\section{Radius and toughness of a copper pad joint from its failure loads}

A copper bump is bonded to a copper pad over a circle whose radius $a$ is hidden beneath the bump. A shear tool pushes the bump sideways with a force $F$ at a known height $h$ above the bond plane, and the force at which the joint breaks is recorded. From such readings and one pull reading we infer the radius $a$ and the toughness $K_c$ of the joint, and we derive how errors in the readings pass into both.

\subsection{Model and data}

Bump and pad are modelled as identical, isotropic, linear elastic half-spaces $z>0$ and $z<0$, free of residual stress, with shear modulus $\mu$, Poisson ratio $\nu$ and plane-strain modulus $E'=2\mu/(1-\nu)$. They are joined over the ligament $r\le a$ of the plane $z=0$, where $x=r\cos\theta$ and $y=r\sin\theta$. Outside the ligament lies a slit, which is treated as a crack and whose faces are taken not to touch under load. The loads are taken to be remote, so that the ligament feels them through their resultants. A pull $P\ge0$ acts on the bump along the $z$ axis. The lateral force $F\ge0$ points along $-x$ and exerts the moment $M=Fh$, which puts the side $x>0$ in tension. Tensile stress is positive.

The joint is assumed to break when the energy release rate, at a rim point that is being opened, reaches a value $G_c$ independent of the mix of fracture modes. The toughness is defined by $K_c=\sqrt{E'G_c}$.

The following readings are made for this exercise and rounded as measured values would be. Each comes from a separate joint, and all joints share the same $a$ and $K_c$.

\begin{center}
\begin{tabular}{clcc}
\hline
$i$ & test & lever arm $h_i$ ($\mu$m) & failure load $L_i$ (mN)\\
\hline
0 & pull, $F=0$ & -- & 36.9\\
1 & shear, $P=0$ & 20 & 4.64\\
2 & shear, $P=0$ & 30 & 3.29\\
3 & shear, $P=0$ & 40 & 2.35\\
4 & shear, $P=0$ & 50 & 1.95\\
\hline
\end{tabular}
\end{center}

The errors of the $\ln L_i$, rounding included, are independent, with zero mean and standard deviation $\varepsilon=3\,\%$. A sixth joint, sheared at $h=30\,\mu$m under a steady pull of 18 mN, breaks at $F=1.61$ mN, with the same relative error in $F$. This reading is kept out of the fit and used to check it.

\subsection{Stress intensity at the rim}

Under $P$ and $M$ the plane $z=0$ is a mirror plane, so the ligament stays flat and carries no shear. Relative to the remote parts of either half-space it can translate and tilt, and its normal displacement must therefore be linear in $x$. By Boussinesq's solution a normal traction displaces each surface towards the other body by
\begin{equation}
u_n(x,y)=\frac{1}{\pi E'}\int\frac{\sigma_{zz}(x',y')}{\rho}\,dA',
\label{eq:bous}
\end{equation}
where $\rho$ is the distance between source point and field point.

Try $\sigma_{zz}=(c_0+c_1x)/\sqrt{a^2-r^2}$. Through a field point inside the ligament draw the chord that makes an angle $\psi$ with the $x$ axis, $0\le\psi<\pi$. Let $\ell$ be its half-length and $t$ the coordinate along it from its midpoint. Then $dA'/\rho=dt\,d\psi$, $a^2-r'^2=\ell^2-t^2$ and
\[
x'=x\sin^2\psi-y\sin\psi\cos\psi+t\cos\psi .
\]
The term odd in $t$ integrates to zero, and $\int_{-\ell}^{\ell}dt/\sqrt{\ell^2-t^2}=\pi$ for every chord. The remaining integral over $\psi$ turns \eqref{eq:bous} into
\begin{equation}
u_n=\frac{\pi}{E'}\left(c_0+\frac{c_1x}{2}\right),
\label{eq:un}
\end{equation}
which is linear, as required. Equilibrium of the bump demands $P=\int\sigma_{zz}\,dA=2\pi ac_0$ and $M=\int x\,\sigma_{zz}\,dA=2\pi a^3c_1/3$.

The lateral force is carried by a shear traction, which must translate the ligament rigidly in its plane. In Cerruti's solution the displacements along and across a tangential point force have the kernels $(1-\nu+\nu\cos^2\psi)/(2\pi\mu\rho)$ and $\nu\sin\psi\cos\psi/(2\pi\mu\rho)$. For a traction $c_2/\sqrt{a^2-r^2}$ the same chord integration gives the uniform displacement $\pi(2-\nu)c_2/(4\mu)$ along the force and none across it. The two bodies receive opposite shear tractions and are mirror images, so their surfaces warp into the same shape and no further normal traction arises. Force balance fixes $c_2=F/(2\pi a)$, and the ligament stresses are
\begin{equation}
\sigma_{zz}=\frac{P+3Mx/a^2}{2\pi a\sqrt{a^2-r^2}},\qquad
\sigma_{xz}=-\frac{F}{2\pi a\sqrt{a^2-r^2}} .
\label{eq:stress}
\end{equation}

We define $K_I$, $K_{II}$ and $K_{III}$ as the limits of $\sqrt{2\pi(a-r)}$ times $\sigma_{zz}$, $\sigma_{rz}$ and $\sigma_{\theta z}$ for $r\to a$. With $a^2-r^2\to2a(a-r)$, $\sigma_{rz}=\sigma_{xz}\cos\theta$ and $\sigma_{\theta z}=-\sigma_{xz}\sin\theta$, equation \eqref{eq:stress} gives
\begin{equation}
K_I=\frac{P+(3M/a)\cos\theta}{2\sqrt{\pi}\,a^{3/2}},\quad
K_{II}=-\frac{F\cos\theta}{2\sqrt{\pi}\,a^{3/2}},\quad
K_{III}=\frac{F\sin\theta}{2\sqrt{\pi}\,a^{3/2}} .
\label{eq:K}
\end{equation}
The opening intensity peaks at $\theta=0$:
\begin{equation}
K_I^{\max}=\frac{P}{2\sqrt{\pi}\,a^{3/2}}+\frac{3M}{2\sqrt{\pi}\,a^{5/2}} .
\label{eq:peak}
\end{equation}
Pull and moment enter with different powers of $a$, so a comparison of the two loadings measures the radius.

\subsection{The failure condition}

Irwin's relation is $G=(K_I^2+K_{II}^2)/E'+K_{III}^2/(2\mu)$. With $k=3h/a$, so that $3M/a=kF$, it becomes
\begin{equation}
G(\theta)=\frac{1}{4\pi a^3E'}\left[(P+kF\cos\theta)^2+F^2\cos^2\theta+\frac{F^2\sin^2\theta}{1-\nu}\right].
\label{eq:G}
\end{equation}
The coefficients can be checked by an energy balance. The work of the loads on the displacement \eqref{eq:un} and on the tangential displacement stores in the two bodies the energy
\begin{equation}
U=\frac{P^2}{2E'a}+\frac{3M^2}{4E'a^3}+\frac{(2-\nu)F^2}{8\mu a},
\end{equation}
and $-\partial U/\partial a$ at fixed loads equals $\int_0^{2\pi}G\,a\,d\theta$ evaluated from \eqref{eq:G}.

To locate the critical point, form the difference
\begin{equation}
4\pi a^3E'\,[G(0)-G(\theta)]=2kPF(1-\cos\theta)+F^2\left(k^2-\frac{\nu}{1-\nu}\right)\sin^2\theta .
\end{equation}
Since $\nu\le1/2$, it is non-negative whenever $k\ge1$, a condition to be verified after the fit. Failure then starts at $\theta=0$, where $K_I$ has the value \eqref{eq:peak}, and $G(0)=G_c$ reads
\begin{equation}
(P+kF)^2+F^2=P_c^2,\qquad P_c=2\sqrt{\pi}\,a^{3/2}K_c .
\label{eq:fail}
\end{equation}
Here $P_c$ is the failure load in pure pull. No elastic constant appears in \eqref{eq:fail}, so none is needed to find $a$ and $K_c$.

\subsection{Inversion}

For a shear test without pull, \eqref{eq:fail} predicts the failure load
\begin{equation}
L=\frac{P_c}{\sqrt{1+k^2}} .
\label{eq:L}
\end{equation}
The pull test is covered by the same formula if we assign it $k_0=0$ as a matter of notation. For a trial radius, each of the $N=5$ readings yields its own estimate of $\ln P_c$,
\begin{equation}
z_i(a)=\ln L_i+\tfrac12\ln(1+k_i^2),\qquad
w_i\equiv-\frac{dz_i}{d\ln a}=\frac{k_i^2}{1+k_i^2},
\label{eq:zw}
\end{equation}
with all loads expressed in one unit. The errors of the $z_i$ have equal variance, so we minimise $\chi^2=\varepsilon^{-2}\sum_i(z_i-\ln P_c)^2$. With a bar denoting the mean over the $N$ readings, the derivatives with respect to $\ln P_c$ and $\ln a$ vanish when
\begin{equation}
\ln P_c=\bar z,\qquad \sum_i(w_i-\bar w)\,z_i=0 .
\label{eq:normal}
\end{equation}
The second equation contains the single unknown $a$.

A starting value follows from setting \eqref{eq:peak} alone equal to $K_c$. A shear reading then obeys $L_ih_i=P_ca/3$, and the least-squares solution is
\begin{equation}
a\approx\frac{3}{L_0}\left(\prod_{i=1}^{4}L_ih_i\right)^{1/4}=7.78\ \mu\mathrm{m}.
\end{equation}
Solving \eqref{eq:normal} numerically near this value, and taking $K_c$ from \eqref{eq:fail}, gives
\begin{equation}
a=7.82\ \mu\mathrm{m},\qquad
P_c=36.9\ \mathrm{mN},\qquad
K_c=0.476\ \mathrm{MPa}\,\mathrm{m}^{1/2}.
\end{equation}
The smallest $k$ among the shear tests is 7.68, so the condition $k\ge1$ holds. The sensitivities $w_i$, fitted loads and residuals are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $w_i$ & fitted load (mN) & $z_i-\bar z$ (\%)\\
\hline
0 & 0 & 36.9 & $0.03$\\
1 & 0.9833 & 4.76 & $-2.65$\\
2 & 0.9925 & 3.19 & $3.04$\\
3 & 0.9958 & 2.40 & $-2.00$\\
4 & 0.9973 & 1.92 & $1.58$\\
\hline
\end{tabular}
\end{center}

The minimum is $\chi^2=2.5$, against an expected value of $N-2=3$.

Converting $K_c$ to $G_c$ requires $E'$. The compiled room-temperature constants of copper (Blaschke) are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa. We assume that the isotropic solid of the model has the bulk modulus $B=(C_{11}+2C_{12})/3$ and a shear modulus equal to the arithmetic mean of the Voigt and Reuss averages,
\begin{equation}
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .
\end{equation}
Then $\mu=47.5$ GPa, $\nu=(3B-2\mu)/(6B+2\mu)=0.345$ and $E'=145$ GPa. The model joint has $G_c=K_c^2/E'=1.57$ J/m$^2$. Using $\mu_V$ or $\mu_R$ in place of the mean gives 1.40 or 1.79 J/m$^2$, respectively, and leaves $a$ and $K_c$ unchanged.

\subsection{Propagation of random errors}

Let $e_i$ be the error of $\ln L_i$, and let $\delta$ denote an inferred value minus the true one. We work to first order in the $e_i$. By \eqref{eq:L} and \eqref{eq:zw}, a change of the parameters changes the predicted $\ln L_i$ by $\delta\ln P_c+w_i\,\delta\ln a$. The fit is therefore a straight-line regression of $e_i$ on $w_i$, with slope and intercept
\begin{equation}
\delta\ln a=\frac1S\sum_i(w_i-\bar w)\,e_i,\qquad
\delta\ln P_c=\bar e-\bar w\,\delta\ln a,
\label{eq:lin}
\end{equation}
where $S=\sum_i(w_i-\bar w)^2$. The variance of $\bar e$ is $\varepsilon^2/N$ and that of $\delta\ln a$ is $\varepsilon^2/S$. The two are uncorrelated, because $\sum_i(w_i-\bar w)=0$. Any derived quantity $X$ with $\delta\ln X=p\,\delta\ln P_c+q\,\delta\ln a$ thus has the error and the relative standard deviation
\begin{equation}
\delta\ln X=p\,\bar e+(q-p\bar w)\,\delta\ln a,\qquad
s_X=\varepsilon\sqrt{\frac{p^2}{N}+\frac{(q-p\bar w)^2}{S}} .
\label{eq:sX}
\end{equation}
The pair $(p,q)$ is $(0,1)$ for $a$, $(1,0)$ for $P_c$, $(1,-3/2)$ for $K_c$, and $(2,-3)$ for $G_c$ at fixed $E'$. Our data have $\bar w=0.794$ and $S=0.788$, which give the following standard errors.

\begin{center}
\begin{tabular}{lcc}
\hline
quantity & value and standard error & $s_X$ (\%)\\
\hline
$a$ ($\mu$m) & $7.82\pm0.26$ & 3.4\\
$P_c$ (mN) & $36.9\pm1.1$ & 3.0\\
$K_c$ (MPa\,m$^{1/2}$) & $0.476\pm0.037$ & 7.9\\
$G_c$ (J/m$^2$) & $1.57\pm0.25$ & 15.7\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:sX} the covariance of $\ln K_c$ and $\ln a$ is $-(\bar w+3/2)\,\varepsilon^2/S$, and their correlation coefficient is $-0.985$. A radius inferred too large thus goes with a toughness inferred too small. Among the products $P_ca^q$, the best determined has $q=\bar w$. It is proportional to $K_ca^{3/2+\bar w}$ and has the relative error $\varepsilon/\sqrt N=1.3\,\%$.

The information on the radius lies in the spread $S$ of the $w_i$. If the pull reading is omitted, the four remaining $w_i$ give $\varepsilon/\sqrt S=2.8$ for the standard deviation of $\ln a$. This exceeds unity, so these shear readings do not by themselves fix the radius. The reason is seen in \eqref{eq:L}: for $k\to\infty$ it gives $Lh\to\tfrac23\sqrt{\pi}\,K_ca^{5/2}$, and every long lever arm measures the same product.

The figure compares the five readings with the load \eqref{eq:L} for the fitted radius of 7.82 $\mu$m and for half and twice that radius, with $K_ca^{5/2}$ held fixed and the pull reading drawn at $h=0$. Over the range of the shear tests the other two curves depart from the fit by at most 2.4\,\%, less than the error $\varepsilon=3\,\%$ of one reading. At $h=0$ they differ from it by a factor of 2, so it is the pull reading that selects the radius.

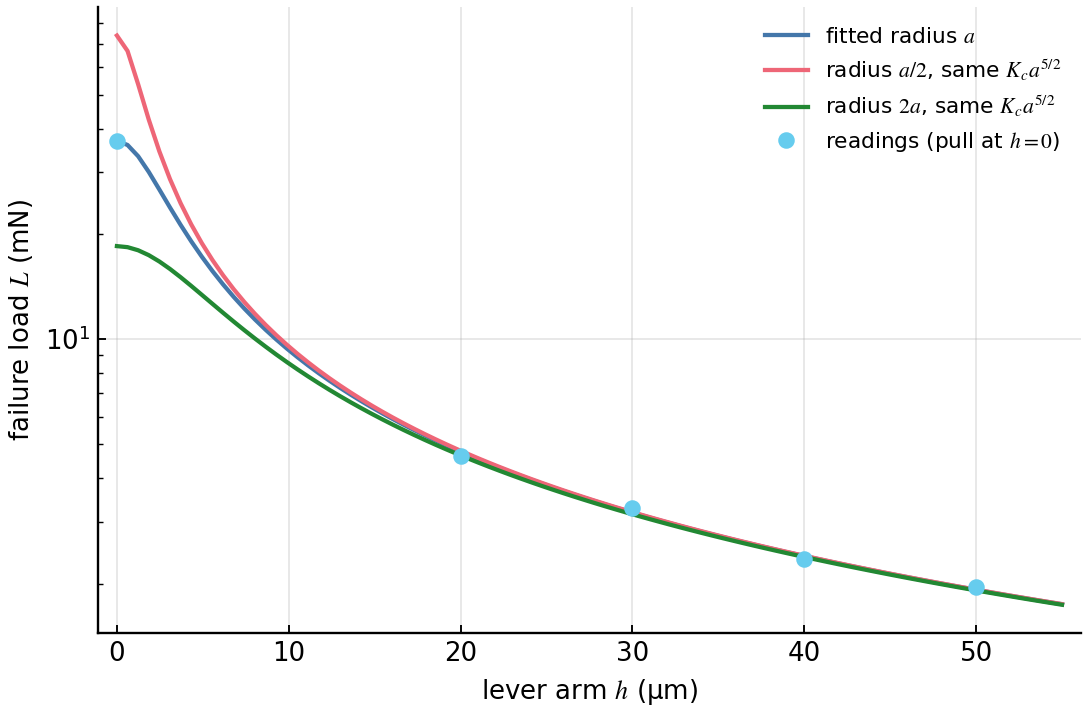

The same formula shows how to divide $N$ joints between the two tests. Let a fraction $f$ be pulled and the rest be sheared in the limit $w\to1$. Then $\bar w=1-f$ and $S=Nf(1-f)$, so that
\begin{equation}
s_{K_c}^2=\frac{\varepsilon^2}{N}\left[\frac{25}{4f}+\frac{9}{4(1-f)}\right].
\end{equation}
The minimum lies at $f=5/8$, where $s_{K_c}=4\varepsilon/\sqrt N$. With five joints, three pulls and two shear tests would lower the error of $K_c$ from 7.9\,\% to 5.4\,\%.

\subsection{Propagation of systematic errors}

Equation \eqref{eq:lin} also holds for errors that the readings share. If all forces are read too high by the same fraction $e$, then $\delta\ln a=0$ and $\delta\ln K_c=e$. If that error affects the four shear readings and spares the pull reading, then
\begin{equation}
\delta\ln a=\frac{\bar w}{S}\,e=1.01\,e,\qquad
\delta\ln K_c=\left[\frac45-\left(\bar w+\frac32\right)\frac{\bar w}{S}\right]e=-1.51\,e .
\end{equation}
Shear forces read too high therefore make the joint appear wider and less tough.

The lever arms enter through $h_i/a$. If all are entered too large by a factor $\lambda$, the inferred radius is multiplied by $\lambda$ and the toughness by $\lambda^{-3/2}$. The residuals do not change, so $\chi^2$ cannot reveal this error.

Finally, let the tool touch the bump higher than recorded by the same distance $\Delta$ in every shear test. Since $\partial\ln L/\partial\ln h=-w$, this acts as $e_i=-w_i\Delta/h_i$ for $i\ge1$, with $e_0=0$, and
\begin{equation}
\delta\ln a=-\frac{\Delta}{S}\sum_{i=1}^{4}\frac{(w_i-\bar w)\,w_i}{h_i},\qquad
\delta\ln K_c=\bar e-\left(\bar w+\frac32\right)\delta\ln a .
\end{equation}
For $\Delta=1\,\mu$m the radius shifts by $-3.2\,\%$ and the toughness by $+4.7\,\%$. To first order, the bias of $K_c$ stays below its random error if the contact height is known to within 1.7 $\mu$m.

\subsection{Check under combined pull and moment}

Each fitted reading involves either $P$ or $M$, so none of them tests the addition of the two terms in \eqref{eq:peak}. The sixth reading does. The positive root of \eqref{eq:fail} for $P<P_c$ is
\begin{equation}
F=\frac{\sqrt{(1+k^2)P_c^2-P^2}-kP}{1+k^2},
\end{equation}
and for the sixth joint the fitted parameters give $F=1.64$ mN. Differentiating \eqref{eq:fail} at fixed $P$ and $h$, with $\delta k=-k\,\delta\ln a$, yields the coefficients needed in \eqref{eq:sX}:
\begin{equation}
p=\frac{P_c^2}{FD}=1.95,\qquad q=\frac{k(P+kF)}{D}=0.996,\qquad D=k(P+kF)+F .
\end{equation}
The prediction has the relative error 3.2\,\%. The reading has its own independent error $\varepsilon$, so the logarithm of the ratio of reading to prediction has the standard deviation $\sqrt{s_F^2+\varepsilon^2}=4.4\,\%$. For the reading of 1.61 mN this logarithm is $-1.7\,\%$. The radius and toughness inferred from separate pull and shear tests thus predict the failure under combined load to within one standard deviation.